STEADY OCCUPANCY OF A TRAP IN REPEATED MEASURE-STRESS-MEASURE CYCLES

1. System, premises, conventions

A small p-channel FinFET has one dominant hole trap in its gate dielectric. The trap is empty and neutral (state X = 0) or holds one captured hole with charge +q (state X = 1). "Occupied" means X = 1. Positive charge in the dielectric makes the threshold voltage of the p-channel device more negative. Relative to the device with an empty trap,

  ΔVth = −η X,  η > 0,

where η is the step height of this trap.

Premises:

P1. The trap has two states. Its transitions are memoryless: the probability of a transition in the next short interval depends on the present state and the present bias, not on earlier history.
P2. Temperature is constant. The gate bias takes two values, stress and measurement, and switches between them in zero time.
P3. During stress an empty trap captures a hole at the constant rate 1/τc. An occupied trap does not emit.
P4. During the interruption for measurement an occupied trap emits its hole at the constant rate 1/τe. An empty trap does not capture.
P5. One cycle is a stress of duration ts followed by an interruption of duration tm. All cycles are identical, and ts, tm, τc, τe are positive and finite.
P6. η is constant, and no other defect changes the reading.

Notation:

  a = ts/τc,  b = tm/τe
  A = exp(−a),  B = exp(−b),  r = AB = exp(−a−b)

By P5, A, B and r lie strictly between 0 and 1. A is the probability that an empty trap stays empty through one stress. B is the probability that an occupied trap stays occupied through one interruption.

The occupancy p is the probability that X = 1. For one device it is a probability; for many identical, independent devices it is the expected fraction with an occupied trap.

2. One stress phase

Let the occupancy be q when the stress begins, and let t run from that moment. In a short time dt, the trap becomes occupied if it is empty (probability 1 − p) and captures (probability dt/τc). By P3 there is no loss term:

  dp/dt = (1 − p)/τc.

Put e = 1 − p, the probability of an empty trap. Then de/dt = −e/τc, with e(0) = 1 − q. The solution is e(t) = (1 − q) exp(−t/τc), so

  p(t) = 1 − (1 − q) exp(−t/τc).

At the end of the stress, t = ts:

  p(ts) = 1 − (1 − q)A.  (1)

If the stress is never interrupted, t → ∞ and p → 1 for every starting value q. This is the reference case.

3. One interruption

Let the occupancy be p when the interruption begins, and let t now run from there. By P4 there is loss without gain. Writing q(t) for the occupancy in this phase,

  dq/dt = −q/τe,  q(0) = p,

which gives q(t) = p exp(−t/τe). At the end of the interruption:

  q(tm) = pB.  (2)

4. Map from one cycle to the next

Let pₙ be the occupancy at the end of the n-th stress. By (2), the next stress begins with occupancy B pₙ. Inserting q = B pₙ in (1):

  pₙ₊₁ = 1 − (1 − B pₙ)A
     = (1 − A) + r pₙ.  (3)

The first term is the probability that an empty trap captures during the stress. The second carries the memory of the preceding cycle, reduced by the factor r.

5. Fixed point and approach to it

A steady value p∞ reproduces itself under (3):

  p∞ = (1 − A) + r p∞
  p∞(1 − r) = 1 − A.

Since r < 1, division by 1 − r is allowed:

  p∞ = (1 − A)/(1 − AB)
    = [1 − exp(−a)]/[1 − exp(−a−b)].  (4)

The fixed point is unique, because the equation is linear with nonzero coefficient 1 − r.

Convergence has to be shown separately. Subtract p∞ = (1 − A) + r p∞ from (3):

  pₙ₊₁ − p∞ = r(pₙ − p∞).

Repeated use from the first stress onward gives

  pₙ − p∞ = rⁿ⁻¹(p₁ − p∞).  (5)

Because 0 < r < 1, the right side tends to zero for every p₁. The steady occupancy does not depend on the initial state.

For a trap that is empty before the first stress, q = 0 in (1) and p₁ = 1 − A = (1 − r)p∞. Then p₁ − p∞ = −r p∞, and (5) becomes

  pₙ = p∞(1 − rⁿ).  (6)

The relative distance from the steady value after n stresses is rⁿ. The smallest n that brings it to ε or below, with 0 < ε < 1, follows from n(a + b) ≥ ln(1/ε):

  nε = smallest integer not below ln(1/ε)/(a + b).  (7)

6. Deficit and balance

The missing occupancy is

  1 − p∞ = [(1 − AB) − (1 − A)]/(1 − AB)
      = A(1 − B)/(1 − AB).  (8)

Both A and 1 − B are positive, hence p∞ < 1. Some deficit remains however many cycles are applied.

At the end of the interruption the steady occupancy is q∞ = B p∞. The expected number of emissions per cycle is

  p∞ − q∞ = p∞(1 − B) = (1 − A)(1 − B)/(1 − AB).

The expected number of captures per cycle is (1 − q∞)(1 − A). From (4),

  1 − q∞ = [(1 − AB) − B(1 − A)]/(1 − AB) = (1 − B)/(1 − AB),

so the captures equal the emissions. The steady state is a periodic balance: the occupancy still rises in each stress and falls in each interruption.

7. Dependence on a and b; limits

Differentiate (4), using dA/da = −A and dB/db = −B:

  ∂p∞/∂a = A(1 − B)/(1 − AB)² > 0
  ∂p∞/∂b = −AB(1 − A)/(1 − AB)² < 0.

Longer stress raises the steady occupancy; longer interruption lowers it.

Limits:

(i) b → 0 at fixed a > 0: B → 1 and p∞ → (1 − A)/(1 − A) = 1. The result for uninterrupted stress returns.
(ii) b → ∞ at fixed a: B → 0 and p∞ → 1 − A. Each interruption empties the trap, so every stress acts as a first stress.
(iii) a → ∞ at fixed b: A → 0 and p∞ → 1. Each stress fills the trap.
(iv) Both durations shrink in a fixed ratio: replace a by σa and b by σb, with σ → 0. Since 1 − exp(−σa) = σa + O(σ²), and likewise for the denominator,

  p∞ → a/(a + b) = (ts/τc)/(ts/τc + tm/τe).

In limit (iv) the occupancy stays below one. Shortening the interruption while shortening the stress in proportion does not remove the deficit.

8. Comparison at equal accumulated stress time

Let uₙ be the occupancy after uninterrupted stress of duration n ts, starting from an empty trap. From section 2, uₙ = 1 − Aⁿ, which obeys

  uₙ₊₁ = (1 − A) + A uₙ.

Subtract (3):

  uₙ₊₁ − pₙ₊₁ = A(uₙ − B pₙ).

For the same empty start, u₁ = p₁. Suppose uₙ ≥ pₙ. Since pₙ > 0 and B < 1, uₙ − B pₙ > uₙ − pₙ ≥ 0, hence uₙ₊₁ > pₙ₊₁. By induction the interrupted sequence lies below the uninterrupted one for every n ≥ 2. Plotting pₙ against accumulated stress time n ts therefore does not give the capture curve of uninterrupted stress.

9. Reading after a delay

Let the state be read at a delay td after the end of stress, with 0 ≤ td ≤ tm. Put D = exp(−td/τe). Section 3 gives the steady probability of reading an occupied trap:

  y∞ = D p∞.  (9)

The mean threshold shift in the reading is −η y∞.

The next reading follows from the present one in three steps. Let y be the present probability.

  end of interruption: yB/D
  end of next stress: (1 − A) + A yB/D
  next reading:    D(1 − A) + r y.

The fixed point is D(1 − A)/(1 − r) = y∞, in agreement with (9). The factor r is the same as in (3). If the trap is found occupied (y = 1), the probability of finding it occupied k cycles later is therefore

  y∞ + rᵏ(1 − y∞).  (10)

10. Scatter of the count in one device

A single device returns X = 0 or 1 in each cycle, never the fraction y∞. Let f be the fraction of M successive readings with X = 1, taken in the steady state. Each reading has mean y∞, so the mean of f is y∞.

Each reading has variance v = y∞(1 − y∞), because X² = X. For readings k cycles apart, (10) gives the covariance

  y∞[y∞ + rᵏ(1 − y∞)] − y∞² = v rᵏ.

There are M − k pairs at separation k, and each pair enters the variance of the sum twice:

  Var f = (v/M²)[M + 2 Σ(M − k)rᵏ],  k = 1 … M−1.

To do the sum, write M − k as the number of integers m from k to M − 1 and exchange the order:

  Σ(M − k)rᵏ = Σₘ (r + r² + … + rᵐ),  m = 1 … M−1
       = [r/(1 − r)] Σₘ (1 − rᵐ)
       = [r/(1 − r)] [M − (1 − rᴹ)/(1 − r)].

The last line uses Σₘ rᵐ = (r − rᴹ)/(1 − r) and M − 1 − (r − rᴹ)/(1 − r) = M − (1 − rᴹ)/(1 − r). Hence

  Var f = (v/M){(1 + r)/(1 − r) − 2r(1 − rᴹ)/[M(1 − r)²]}.  (11)

For M ≥ 2 every covariance is positive, so the scatter exceeds that of M independent readings, whose variance is v/M.

11. Capture time from the steady occupancy

Suppose p∞ and B are known. Solve (4) for A:

  p∞ − p∞AB = 1 − A
  A(1 − B p∞) = 1 − p∞.

Taking the logarithm and using a = ts/τc:

  τc = ts / ln[(1 − B p∞)/(1 − p∞)].  (12)

With a delayed reading, p∞ = y∞/D is inserted first. In one device the measured f replaces y∞ as an estimate, with the scatter (11).

12. What changes if both processes run in both phases

Drop the one-way parts of P3 and P4. In a phase with capture rate kc and emission rate ke, both constant,

  dp/dt = kc(1 − p) − ke p = λ(P − p),

with λ = kc + ke > 0 and P = kc/λ. The deviation p − P decays as exp(−λt). Let Ps and λs belong to stress, Pm and λm to measurement, and put α = λs ts, β = λm tm. The steady end-of-stress occupancy obeys

  q = Pm + (p∞ − Pm)exp(−β)
  p∞ = Ps + (q − Ps)exp(−α).

Eliminate q and collect p∞:

  p∞[1 − exp(−α−β)] = Ps[1 − exp(−α)] + Pm exp(−α)[1 − exp(−β)].

With w = [1 − exp(−α)]/[1 − exp(−α−β)], the coefficient of Pm after division is 1 − w, so

  p∞ = w Ps + (1 − w)Pm.  (13)

Setting Ps = 1 and Pm = 0 restores (4). Uninterrupted stress now leads to Ps, which is below one if emission occurs during stress. Formula (4) thus rests on the one-way premises P3 and P4.

13. Numerical illustration: model FinFET with one hole trap

Conditions: ts = 1 s, tm = 20 ms, reading delay td = 1 ms, M = 100 steady readings. Assumed trap parameters: τc = 2 s at stress bias, τe = 50 ms at measurement bias, step height η = 5 mV. The results belong to this model. The trap is empty before the first stress.

Dimensionless durations and survival factors:

  a = 0.500,  b = 0.400
  A = 0.607,  B = 0.670,  r = 0.407

Steady occupancy at the end of stress, from (4):

  p∞ = (1 − A)/(1 − r) = 0.663

The deficit against uninterrupted stress is 1 − p∞ = 0.337. At the end of the interruption q∞ = B p∞ = 0.444.

Approach to the steady state, from (6), beside uninterrupted stress of the same accumulated duration:

  n = 1:  pₙ = 0.393,  uₙ = 0.393
  n = 2:  pₙ = 0.553,  uₙ = 0.632
  n = 4:  pₙ = 0.645,  uₙ = 0.865
  n = 8:  pₙ = 0.663,  uₙ = 0.982

For a relative distance ε = 0.01, equation (7) gives nε = 6 stresses.

At the chosen delay D = 0.980, and the steady probability of reading an occupied trap is y∞ = 0.650. The mean threshold shift is −3.25 mV, whereas a single reading gives 0 or −5 mV. Over the M readings, (11) gives f a standard deviation of 0.073; independent readings would give 0.048.

Result: in this cycle the trap is occupied at the end of stress with steady probability 0.663, instead of one under uninterrupted stress.

The plot below shows p∞ from (4) against the interruption duration tm for three stress durations ts, with τc = 2 s and τe = 50 ms held fixed. Each curve falls from near one for short interruptions to its own lower limit 1 − A for long ones, and longer stress keeps the occupancy higher. The vertical line marks tm = 20 ms, where the curve for ts = 1 s gives the steady occupancy 0.663 found above.

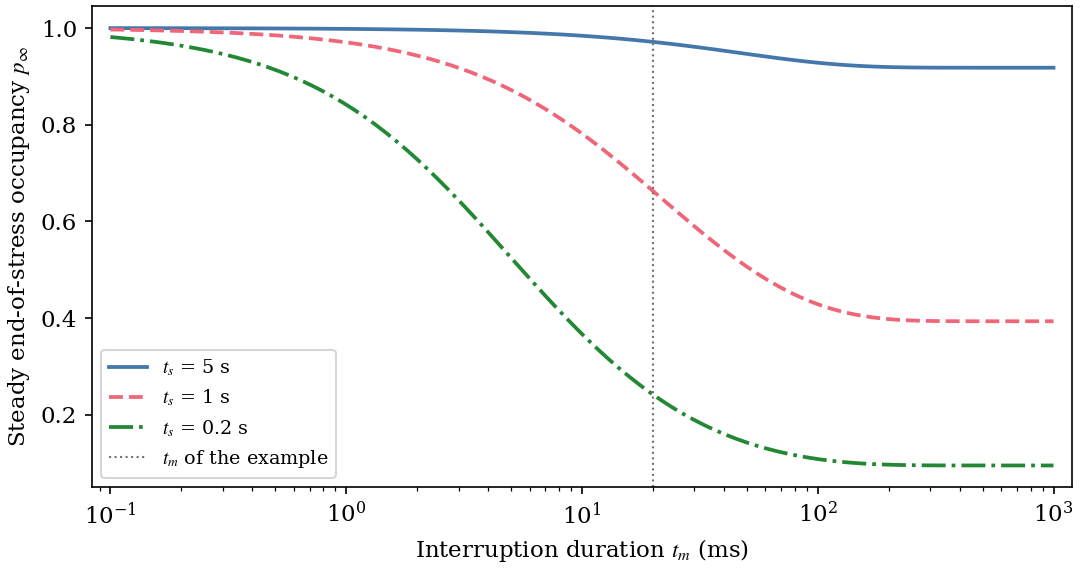

